# Permeability of a bump array between two plates

**Student:** Underfill runs through a thin gap between chip carrier and board. Why can't I treat that gap as an empty slot, with permeability $h^2/12$?

**Lecturer:** Because the liquid is held back by the bumps as well as by the plates. We need one permeability that contains both, so let us fix the model first.

- The plates lie at $z=\pm h/2$, and the mean flow runs along $x$.
- The bumps are upright circular cylinders that span the gap on a square grid of pitch $P$.
- The liquid is Newtonian and incompressible, with viscosity $\mu$. The flow is steady and creeping, without gravity, and sticks to every solid surface.
- The mean pressure gradient is $-G$ along $x$, with $G>0$.
- The velocity $u(z)$ is superficial: integrate the $x$-velocity $v_x$ over the liquid part of one grid cell at height $z$, then divide by the whole cell area $P^2$.

With $\langle u\rangle$ for the average of $u$ over the gap, the permeability $k$ is defined by $\langle u\rangle = kG/\mu$.

## Problem 1. The force balance at one height

*Derive an equation for $u(z)$, given that an array without plates has in-plane permeability $k_b$.*

**Student:** I would write down Darcy's law and add a viscous term. But which viscosity belongs in that term?

**Lecturer:** The averaging decides it. Start from the local balance in the liquid,
$$0=-\partial_x p+\mu\left(\partial_x^2+\partial_y^2+\partial_z^2\right)v_x ,$$
and integrate it over the liquid area of one cell at fixed $z$. Far from the ends of the array the velocity repeats from cell to cell, and the pressure is $-Gx$ plus a repeating part. Three contributions result.

1. At the outer edges of the cell the pressure fall gives $GP^2$. The in-plane viscous terms on opposite edges cancel.
2. At the edge of the cylinder we get $-F(z)$, where $F$ is the force of the liquid on the bump per unit height. No slip and incompressibility make the velocity-gradient form of the wall stress give the same force as the full stress.
3. The cylinder is upright, so the liquid area does not depend on $z$. The derivative $\partial_z^2$ can be taken outside the integral, which gives $\mu P^2u''$.

Division by $P^2$ yields
$$\mu u''+G-\frac{F(z)}{P^2}=0 .$$

**Student:** That still contains an unknown force.

**Lecturer:** Here the model needs a closure. We assume that a bump feels, at each height, the drag it would feel in an array without plates at the same superficial velocity. In that array $u''=0$, so $F/P^2=G$, and Darcy's law turns this into $F/P^2=\mu u/k_b$. The result is the Brinkman equation
$$\mu u''-\frac{\mu}{k_b}u+G=0 .$$

**Student:** So the effective viscosity equals $\mu$ because we chose it?

**Lecturer:** It follows from step 3 and from the definition of $u$. Suppose you used the mean velocity in the liquid, $\bar v=u/(1-\varphi)$, with $\varphi$ the fraction of the cell area covered by the bump. The same term would then read $\mu(1-\varphi)\bar v''$. The coefficient belongs to the chosen velocity, and for the superficial one it is $\mu$.

## Problem 2. From the profile to the permeability

*Solve the Brinkman equation with $u(\pm h/2)=0$ and find $k$.*

**Lecturer:** A constant particular solution is $u=k_bG/\mu$. The homogeneous solutions are $\cosh(z/\sqrt{k_b})$ and $\sinh(z/\sqrt{k_b})$, and symmetry about $z=0$ removes the second. Define
$$s=\frac{h}{2\sqrt{k_b}} .$$
The condition at the plates then fixes the remaining constant:
$$u(z)=\frac{k_bG}{\mu}\left[1-\frac{\cosh(z/\sqrt{k_b})}{\cosh s}\right].$$

**Student:** At mid-gap the plates are farthest away. May I use Darcy's value $k_bG/\mu$ there?

**Lecturer:** Put $z=0$. The velocity is $k_bG/\mu$ times $1-1/\cosh s$, which is below 1 for every finite $s$. The plates slow the liquid even at mid-gap, and the deficit there shrinks as $s$ grows.

For the average we need one integral:
$$\frac1h\int_{-h/2}^{h/2}\cosh\frac{z}{\sqrt{k_b}}\,dz=\frac{2\sqrt{k_b}}{h}\sinh s=\frac{\sinh s}{s}.$$
Hence $\langle u\rangle=(k_bG/\mu)(1-\tanh s/s)$, and by the definition of $k$
$$\boxed{\,k=k_b\left[1-\frac{\tanh s}{s}\right],\qquad s=\frac{h}{2\sqrt{k_b}}\,}$$

**Student:** What does $s$ measure?

**Lecturer:** The length $\sqrt{k_b}$ is the distance over which the hyperbolic functions change, so it sets the thickness of the layer slowed by a plate. The number $s$ is half the gap measured in that length.

## Problem 3. Two limits and a tempting shortcut

*Find $k$ for sparse bumps and for tall dense ones. Then compare it with the rule that adds the two flow resistances.*

**Student:** For sparse bumps $k_b$ goes to infinity, and it stands in front of the bracket. Doesn't $k$ blow up?

**Lecturer:** The bracket goes to zero at the same rate. For small $s$,
$$\tanh s=s-\frac{s^3}{3}+\frac{2s^5}{15}-\dots,\qquad 1-\frac{\tanh s}{s}=\frac{s^2}{3}-\frac{2s^4}{15}+\dots$$
Since $k_bs^2=h^2/4$, the leading term gives
$$k\to\frac{k_bs^2}{3}=\frac{h^2}{12}\qquad(k_b\to\infty,\ h\text{ fixed}).$$
That is your empty slot. In the opposite limit $\tanh s$ stays below 1 while $s$ grows, so $\tanh s/s\to0$ and
$$k\to k_b\qquad(h/\sqrt{k_b}\to\infty).$$

**Student:** Then I can skip the hyperbolic functions. Plates and bumps both resist, so I add their resistances:
$$\frac1{k_+}=\frac1{k_b}+\frac{12}{h^2}.$$
This has both limits too.

**Lecturer:** It has the right limits, but between them it gives too large a permeability. Insert $h^2/12=k_bs^2/3$ to get
$$\frac{k_+}{k_b}=\frac{s^2}{3+s^2}=1-\frac{3}{3+s^2}.$$
The claim $k<k_+$ is therefore the same as $\tanh s/s>3/(3+s^2)$. Multiply by the positive factor $s(3+s^2)\cosh s$ and collect the terms on one side. What has to be shown is
$$g(s)=(3+s^2)\sinh s-3s\cosh s>0\qquad(s>0).$$
We have $g(0)=0$ and
$$g'(s)=s\,(s\cosh s-\sinh s).$$
The bracket vanishes at $s=0$ and has the derivative $s\sinh s>0$. So the bracket is positive, $g$ rises from zero, and $k<k_+$ for every $s>0$.

**Student:** Where does my rule go wrong physically?

**Lecturer:** The term $12/h^2$ belongs to a parabolic profile, and the term $1/k_b$ to a flat one. A single profile cannot have both shapes, and the actual one pays more than the sum of the two separate resistances.

Your rule still serves as an upper bound. Since $k_+$ lies below both $k_b$ and $h^2/12$, so does $k$. Each limiting formula therefore overestimates the permeability at finite $s$.

The Brinkman permeability is compared here with your rule and with the smaller of the two limits, $h^2/12$ or $k_b$, all divided by $k_b$ and plotted against $s$. The Brinkman curve is the lowest, and your rule runs between it and the limits. The limits overshoot most around the corner where they meet, while your rule stays visibly too high well beyond it.

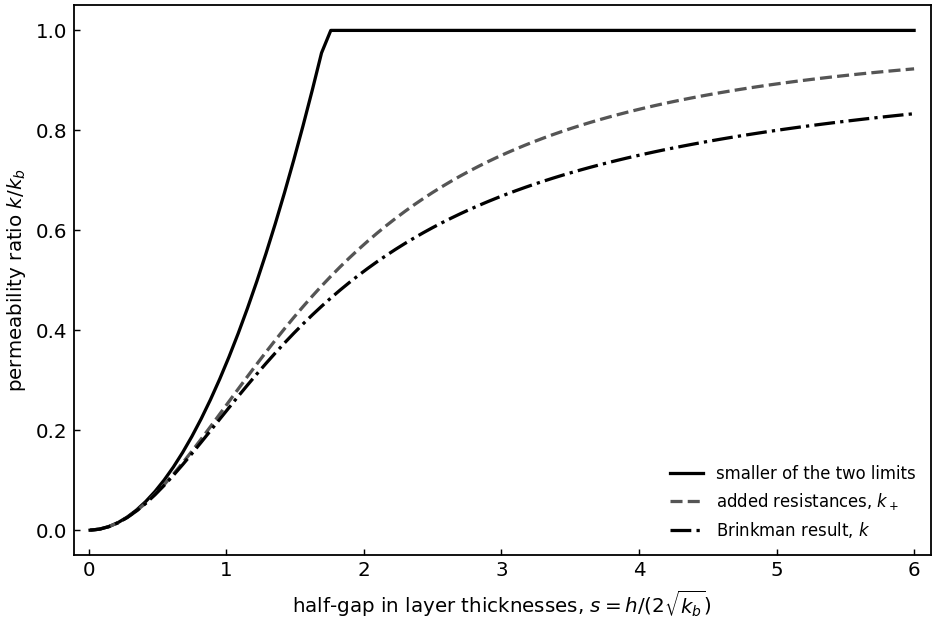

## Problem 4. The permeability of the bumps alone

*Estimate $k_b$ for cylinders of radius $a$ at pitch $P$, without plates.*

**Student:** So far $k_b$ is a letter. I know a diameter and a pitch, and no permeability.

**Lecturer:** We compute it with Happel's cell model. Its premise is that the square cell around a bump may be replaced by a circle of the same area, of radius $b$ with $\pi b^2=P^2$, whose rim carries no shear stress. The covered fraction is
$$\varphi=\frac{\pi a^2}{P^2}=\frac{a^2}{b^2}.$$

Use polar coordinates around the bump, with $\theta$ measured from the flow direction. Incompressibility is met by
$$v_r=\frac{f(r)}{r}\cos\theta,\qquad v_\theta=-f'(r)\sin\theta .$$
On the bump $f(a)=f'(a)=0$. On the rim we require $v_r=U\cos\theta$ and zero shear stress.

**Student:** Is $U$ the superficial velocity? It is prescribed on the rim, not averaged over the cell.

**Lecturer:** The two agree. Because $\nabla\cdot\mathbf v=0$, we have $v_x=\nabla\cdot(x\mathbf v)$. The integral of $v_x$ over the liquid thus becomes a rim integral,
$$\int_0^{2\pi}(b\cos\theta)(U\cos\theta)\,b\,d\theta=\pi b^2U ,$$
and division by the cell area gives $U$.

For this angular dependence, creeping flow has the solutions $r$, $1/r$, $r^3$ and $r\ln r$. The two conditions on the bump and the vanishing shear stress on the rim leave one constant $D$:
$$f=D\left[r\ln\frac ra+\frac{-(b^4-a^4)\,r+a^2b^4/r-a^2r^3}{2(a^4+b^4)}\right].$$
At $r=b$ the last two terms in the numerator cancel, so $f(b)=Ub$ gives
$$U=D\left[\ln\frac ba-\frac{b^4-a^4}{2(a^4+b^4)}\right].$$

**Student:** And the drag?

**Lecturer:** Inertia is absent, so the force passing through the rim equals the force on the bump. Up to a constant, the pressure that belongs to $f$ is
$$p=-\mu D\left[\frac{4a^2r}{a^4+b^4}+\frac2r\right]\cos\theta .$$
On the rim the radial stress is $-p+2\mu\,\partial_rv_r$. The parts proportional to $a^2b/(a^4+b^4)$ cancel, and $4\mu D\cos\theta/b$ remains. Since the shear stress is zero there,
$$F=\int_0^{2\pi}\frac{4\mu D}{b}\cos^2\theta\;b\,d\theta=4\pi\mu D .$$

Problem 1 gave $F=GP^2=G\pi b^2$ for an array without plates. Therefore $k_b=\mu U/G=b^2U/(4D)$, or
$$k_b=\frac{P^2}{8\pi}\left[-\ln\varphi-\frac{1-\varphi^2}{1+\varphi^2}\right].$$

**Student:** Does that agree with the sparse limit we took before?

**Lecturer:** Yes. At fixed pitch, $\varphi\to0$ makes the logarithm grow without bound while the fraction tends to 1. So $k_b\to\infty$, and Problem 3 returns $k\to h^2/12$.

## Problem 5. The ball grid array

*Balls of 500 µm diameter sit at 800 µm pitch. Take an assumed stand-off of $h=$ 400 µm. Find the gap-averaged permeability of the model.*

**Student:** Balls are not cylinders. Which radius do I use?

**Lecturer:** Let us test how much the choice matters. We read the given diameter $d$ as the width of the joint at mid-height, and model the joint as a sphere cut off by the two plates. Cylinder A has the full diameter $d$. Cylinder B has the same solid volume as the cut sphere. With cross-section $\pi(d^2/4-z^2)$ at height $z$,
$$\pi a_B^2h=\int_{-h/2}^{h/2}\pi\left(\frac{d^2}{4}-z^2\right)dz\quad\Rightarrow\quad a_B^2=\frac{d^2}{4}-\frac{h^2}{12}.$$

Now apply the formulas in order: $\varphi$, then $k_b$, then $s$, then $k$.

| Quantity | Cylinder A | Cylinder B |
|---|---|---|
| diameter $2a$ (µm) | 500 | 443 |
| covered fraction $\varphi$ | 0.307 | 0.241 |
| $k_b$ (µm²) | 9000 | 1.35 × 10⁴ |
| $\sqrt{k_b}$ (µm) | 94.9 | 116 |
| $s$ | 2.11 | 1.72 |
| $k$ (µm²) | 4860 | 6150 |

**Student:** How far off was my empty slot?

**Lecturer:** It gives $h^2/12=$ 1.33 × 10⁴ µm², which is 2.75 times the value for cylinder A. Leaving out the plates instead gives $k_b$, which is 1.85 times that value. Here neither resistance may be dropped.

**Student:** And my rule of added resistances?

**Lecturer:** For cylinder A it gives 5370 µm², which is 10.7 % above the Brinkman result. The sign is the one proved in Problem 3.

**Student:** But the two cylinders disagree as well.

**Lecturer:** They do: B is more permeable than A by a factor of 1.27. In this model the choice of bump shape shifts the answer more than the choice between your rule and the Brinkman formula. A quoted permeability should therefore name the equivalent cylinder.

## Problem 6. What the permeability does to the filling time

*Liquid of assumed viscosity 0.5 Pa s enters the array from one edge. An assumed constant pressure difference of 200 Pa acts between the inlet and the front. How long does the front take to travel an assumed distance $L=$ 10 mm?*

**Student:** I would divide $L$ by $\langle u\rangle$.

**Lecturer:** Two corrections are needed. The liquid fills only the space between the bumps, so the front is faster than the superficial velocity. And the pressure gradient falls as the wetted length $\ell$ grows. Treat the front as straight on average, the region behind it as full, and the flow as steady at each instant. Then
$$(1-\varphi)\frac{d\ell}{dt}=\frac{k}{\mu}\frac{\Delta p}{\ell}.$$
Separate the variables and integrate from $\ell=0$ to $L$:
$$t=\frac{(1-\varphi)\,\mu L^2}{2k\,\Delta p}.$$

The model times are 17.8 s for cylinder A and 15.4 s for cylinder B.

**Student:** B leaves more space to fill. Why is it quicker?

**Lecturer:** Compare the two factors. From A to B the liquid fraction $1-\varphi$ rises by a factor of 1.09, while $k$ rises by a factor of 1.27. The gain in permeability outweighs the extra volume.

**Student:** And if I keep the volume of A but use the empty-slot permeability?

**Lecturer:** You predict 6.50 s instead of 17.8 s. The time varies as $1/k$, so the whole error of the permeability passes into the filling time.